A silicon wafer carries a film grown at 1125 °C, and dopant with a diffusivity close to antimony's has crept from the substrate into it. Afterwards the wafer was heated again. Suppose the record of that second heating is lost. In this model calculation, we can recover how much diffusion it caused from the dopant profile.

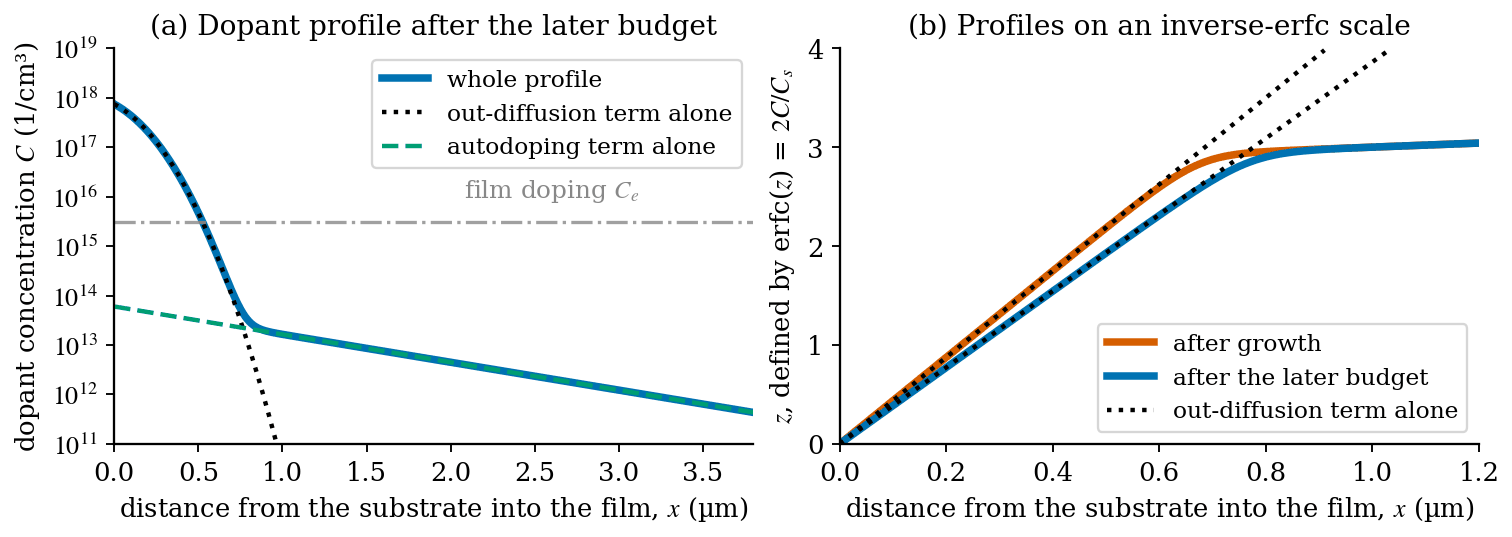

Come to the right-hand panel. The vertical axis is stretched so that an abrupt step in doping, smeared by diffusion, becomes a straight line, $z = x/(2\sqrt{Dt})$. Here $D$ is the diffusivity, $t$ the time, and $C_s$ in the axis label the substrate doping. More diffusion, gentler slope.

Follow the straight part of each solid curve, then stay on its dotted extension up to the top edge, $z = 4$. There $x = 8\sqrt{Dt}$, so $Dt = x^2/64$.

The line belonging to blue, after both heatings, leaves at about 1.03 µm. Read the exit of orange's line yourselves and call it $x_1$. Products $Dt$ add, even when the temperature changes, so the second heating contributed

$$\frac{(1.03\ \text{µm})^2 - x_1^2}{64} \approx 0.0036\ \text{µm}^2 = 3.6\times10^{-11}\ \text{cm}^2.$$

Misread one exit by 0.01 µm and this moves by nearly a tenth.

Why trust the dotted lines up there, when the solid curves have bent away? Look left: beyond the knee, the blue profile rides on the green dashed line. That is autodoping, dopant carried through the gas during growth. The model leaves it unchanged by the second heating, so on the right the two solid curves merge. The clue we need is in the slopes before the bend.

At 1125 °C, $D$ is $5.7\times10^{-14}$ cm²/s. Divide, and the lost step equals about 630 seconds at growth temperature. A longer, cooler anneal could leave the same slope: the profile remembers the product, and keeps no separate record of time and temperature.

Time and hardware: the calculation behind this took 0.06 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
